## How the mean displacement count responds to a changed collision

A neutron of kinetic energy $E=$ 0.5 MeV strikes a gallium atom in β-Ga₂O₃. How does the mean number of displaced atoms per elastic collision respond if the displacement threshold, the neutron energy, the struck atom, the angular distribution or the treatment of electronic losses is changed, one at a time?

### Premises and the reference case

The struck atom is free and initially at rest, the kinematics is nonrelativistic, and the scattering is elastic. In the reference case it is also isotropic in the centre-of-mass frame. Let $m$ be the neutron mass, $M$ the mass of the struck atom, $v$ the neutron speed and $\theta$ the scattering angle in the centre-of-mass frame. In that frame the atom moves with speed $V=mv/(m+M)$ before and after the collision. Transforming back to the laboratory gives it the squared speed $2V^2(1-\cos\theta)$, hence the recoil energy

$$
T=\frac{T_m}{2}(1-\cos\theta),\qquad T_m=\Lambda E,\qquad \Lambda=\frac{4mM}{(m+M)^2}.
$$

Isotropy makes $\cos\theta$ uniform on $[-1,1]$. Since $T$ is linear in $\cos\theta$, the recoil energy is uniform on $[0,T_m]$.

The Kinchin–Pease step model assigns to a recoil of energy $T$ the number of displaced atoms

$$
\nu(T)=\begin{cases}0,& T<E_d\\ 1,& E_d\le T<2E_d\\ T/(2E_d),& T\ge 2E_d.\end{cases}
$$

The count includes the struck atom. The one-threshold approximation uses the same $E_d$ and the same function $\nu(T)$ for gallium and oxygen. Electronic losses are neglected at first.

For $T_m\ge 2E_d$ the mean over the flat spectrum is

$$
\bar\nu=\frac{1}{T_m}\left[\int_{E_d}^{2E_d}dT+\int_{2E_d}^{T_m}\frac{T}{2E_d}\,dT\right]
=\frac{1}{T_m}\left[E_d+\frac{T_m^2}{4E_d}-E_d\right]=\frac{T_m}{4E_d}.
$$

The two terms $E_d$ cancel for a geometric reason. The plateau of height 1 between $E_d$ and $2E_d$ has the same area as the triangle under the line $T/(2E_d)$ between 0 and $2E_d$. With equal weight on all recoil energies, the step function therefore has the same mean as the straight line.

Take $M=$ 69.723 amu for gallium and an assumed threshold $E_d=$ 25 eV. Then $T_m=$ 28.1 keV, which exceeds $2E_d$, and

$$
\bar\nu_0=\frac{\Lambda E}{4E_d}
$$

has the value 281. This number and those below belong to the model with its assumed parameters. They are means per elastic collision with the named atom, and collisions that displace nothing are included in the average.

### Change 1: a higher threshold

**Reasoning.** The spectrum of recoil energies does not depend on $E_d$. A higher threshold makes each displacement cost more of the same energy, so the mean must fall. As long as $T_m\ge2E_d$, it falls as $1/E_d$. If the threshold rises by a fraction $\delta>0$, the mean falls by the fraction

$$
1-\frac{1}{1+\delta}=\frac{\delta}{1+\delta},
$$

which is smaller than $\delta$.

**Calculation.** Raise the assumed threshold from 25 eV to 30 eV, an increase of 20 per cent. The mean becomes 234, a decrease of 16.7 per cent.

### Change 2: a much lower neutron energy

**Reasoning.** A slower neutron transfers less energy, so the mean falls. It is proportional to $E$ down to the energy at which $T_m=2E_d$, namely $E=2E_d/\Lambda$. Below this energy the upper part of the plateau is missing from the spectrum, and the areas no longer balance. The mean should then lie below the value that proportionality predicts.

**Calculation.** For $E_d\le T_m\le2E_d$, each recoil above the threshold displaces one atom, and

$$
\bar\nu=\frac{1}{T_m}\int_{E_d}^{T_m}dT=1-\frac{E_d}{T_m}.
$$

The shortfall relative to the continued proportional law is

$$
\frac{T_m}{4E_d}-\left(1-\frac{E_d}{T_m}\right)=\frac{(T_m-2E_d)^2}{4E_dT_m}\ge0.
$$

It vanishes at $T_m=2E_d$, so the two branches join there. The relative sensitivity to neutron energy on the lower branch is

$$
\frac{E}{\bar\nu}\frac{d\bar\nu}{dE}=\frac{E_d}{T_m-E_d},
$$

for $T_m>E_d$. It is larger than 1 for $T_m<2E_d$, whereas the proportional branch has sensitivity 1.

With the reference threshold, the branches join at a neutron energy of 889 eV, and displacement ceases below 445 eV. Reduce the neutron energy to 600 eV, keeping the scattering isotropic. Then $T_m=$ 33.7 eV and the mean is 0.259. Proportional scaling from the reference case would give 0.337. The sign of the change is the same in both estimates, but the fall is deeper on the correct branch.

The passage from the proportional law to the lower branch at $T_m=2E_d$ is plotted here as the mean count against neutron energy, for isotropic scattering from gallium with $E_d=$ 25 eV. Below the junction at 889 eV the mean falls away from the continued proportional law, and it reaches zero at 445 eV, where that law still gives 1/4.

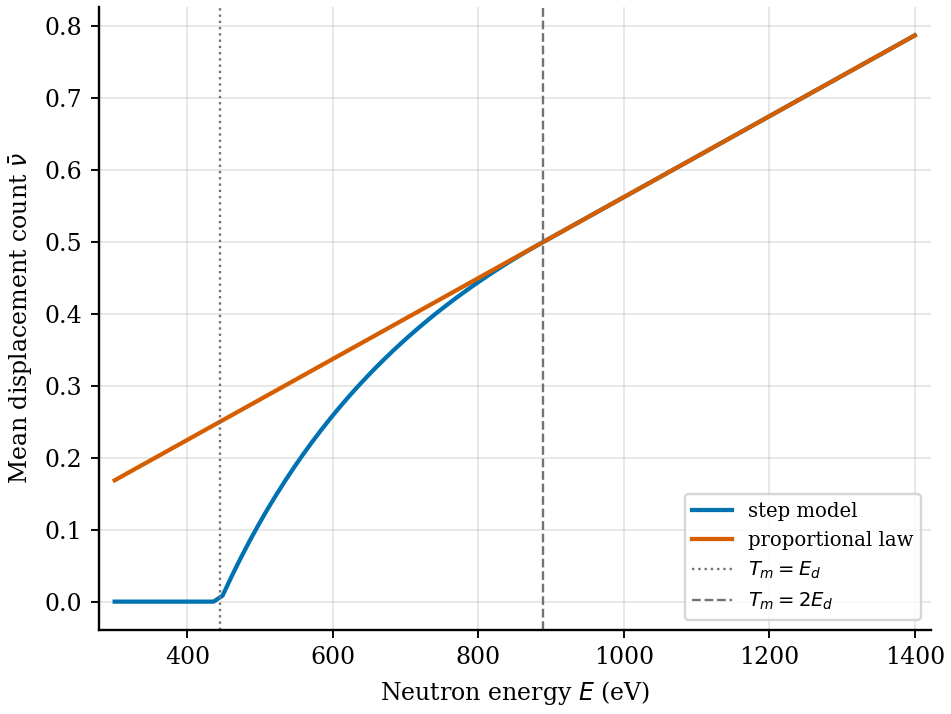

### Change 3: oxygen as the struck atom

**Reasoning.** At fixed neutron energy the struck mass enters through $\Lambda$. Its derivative,

$$
\frac{d\Lambda}{dM}=\frac{4m(m-M)}{(m+M)^3},
$$

is negative for $M>m$. Oxygen is lighter than gallium but heavier than the neutron, so it takes up more energy and the mean rises. To estimate the size, write

$$
\Lambda=\frac{4m}{M}\,\frac{1}{(1+m/M)^2}.
$$

The first factor alone would raise the mean by $M_{\rm Ga}/M_{\rm O}$. The second factor is smaller for the lighter atom, so the actual rise must stay below this ratio.

**Calculation.** With $M_{\rm O}=$ 15.999 amu, the maximum recoil energy is 112 keV. In the one-threshold approximation the ratio of the means is

$$
\frac{\bar\nu_{\rm O}}{\bar\nu_{\rm Ga}}=\frac{M_{\rm O}}{M_{\rm Ga}}\left(\frac{m+M_{\rm Ga}}{m+M_{\rm O}}\right)^2.
$$

Its value is 3.97, below the bound $M_{\rm Ga}/M_{\rm O}=$ 4.36. The mean per collision with oxygen is 1120. This ratio compares collisions that have taken place; the relative numbers of collisions with the two elements do not enter it.

### Change 4: forward-directed scattering

**Reasoning.** Forward scattering means small $\theta$ and hence small recoil energy. Shifting weight toward the forward direction must lower the mean. Let $g$ be the mean of $\cos\theta$. The mean recoil energy is then $T_m(1-g)/2$. If $\nu$ were the straight line $T/(2E_d)$ throughout, the mean count would be reduced by the factor $1-g$. The plateau should add a further small reduction for $g>0$: its area lies at higher recoil energies than part of the triangle it replaces, and higher energies now carry less weight.

**Calculation.** Take the linear angular distribution

$$
p(\cos\theta)=\tfrac12(1+3g\cos\theta),\qquad |g|\le\tfrac13,
$$

where the bound keeps $p$ nonnegative. Since $\cos\theta=1-2T/T_m$, the density of recoil energies is

$$
f(T)=\frac{1}{T_m}\left[1+3g\left(1-\frac{2T}{T_m}\right)\right].
$$

The flat part gives $T_m/(4E_d)$. For the tilted part one needs

$$
\frac{1}{T_m^2}\int_0^{T_m}T\,\nu(T)\,dT=\frac{T_m}{6E_d}+\frac{E_d^2}{6T_m^2}.
$$

Combining the terms yields, for $T_m\ge2E_d$,

$$
\bar\nu=(1-g)\frac{T_m}{4E_d}-g\left(\frac{E_d}{T_m}\right)^2.
$$

Both predicted reductions appear. For an assumed $g=$ 0.2 the mean is 225, or 0.800 times the reference value. The plateau term subtracts 1.58 × 10⁻⁷ from the count. The cancellation found for the flat spectrum thus leaves a remainder when the spectrum is tilted, and here that remainder is less than a millionth of the mean.

### Change 5: an electronic-loss cut-off

**Reasoning.** Now let recoil energy above a sharp cut-off $E_c$ go to electrons, so that a recoil with $T>E_c$ produces the same count as one with $T=E_c$. The mean must fall if $E_c<T_m$. Let $r=E_c/T_m$. A fraction $1-r$ of the recoils lies above the cut-off, and these lose on average $(T_m-E_c)/2$. The mean energy lost per collision is therefore $T_m(1-r)^2/2$. Compared with the original mean recoil energy $T_m/2$, the lost fraction is $(1-r)^2$. It is smaller than the fraction of recoils affected.

**Calculation.** For $2E_d\le E_c\le T_m$, direct averaging gives

$$
\bar\nu=\frac{1}{T_m}\left[\frac{E_c^2}{4E_d}+(T_m-E_c)\frac{E_c}{2E_d}\right]
=\frac{T_m}{4E_d}\left[1-(1-r)^2\right],
$$

in agreement with the energy argument. With an assumed cut-off $E_c=$ 20 keV, a share of 28.9 per cent of the recoils is affected, while the mean falls by 8.33 per cent to 258.

The cut-off also alters the response to neutron energy. Written as

$$
\bar\nu=\frac{E_c}{2E_d}\left(1-\frac{E_c}{2T_m}\right),
$$

the mean approaches $E_c/(2E_d)$ as $T_m$ grows at fixed $E_c$. Without the cut-off it grows in proportion to $T_m$.

### The responses compared

Each row changes one item of the reference case and keeps the others.

| Changed item | Predicted sign | Mean count | Ratio to reference |
|---|---|---:|---:|
| None | — | 281 | 1 |
| Threshold 30 eV | Decrease | 234 | 0.833 |
| Neutron energy 600 eV | Decrease | 0.259 | 9.21 × 10⁻⁴ |
| Oxygen struck | Increase | 1120 | 3.97 |
| Mean cosine 0.2 | Decrease | 225 | 0.800 |
| Cut-off 20 keV | Decrease | 258 | 0.917 |

The changes of threshold and struck atom preserve the flat spectrum, the step model and $T_m\ge2E_d$, so $T_m/(4E_d)$ gives their size directly. The low neutron energy violates the condition on $T_m$, the forward-directed scattering removes the flat spectrum, and the cut-off changes the counting function. For these three, the result supplies the reference value, and the average must be taken again under the changed condition.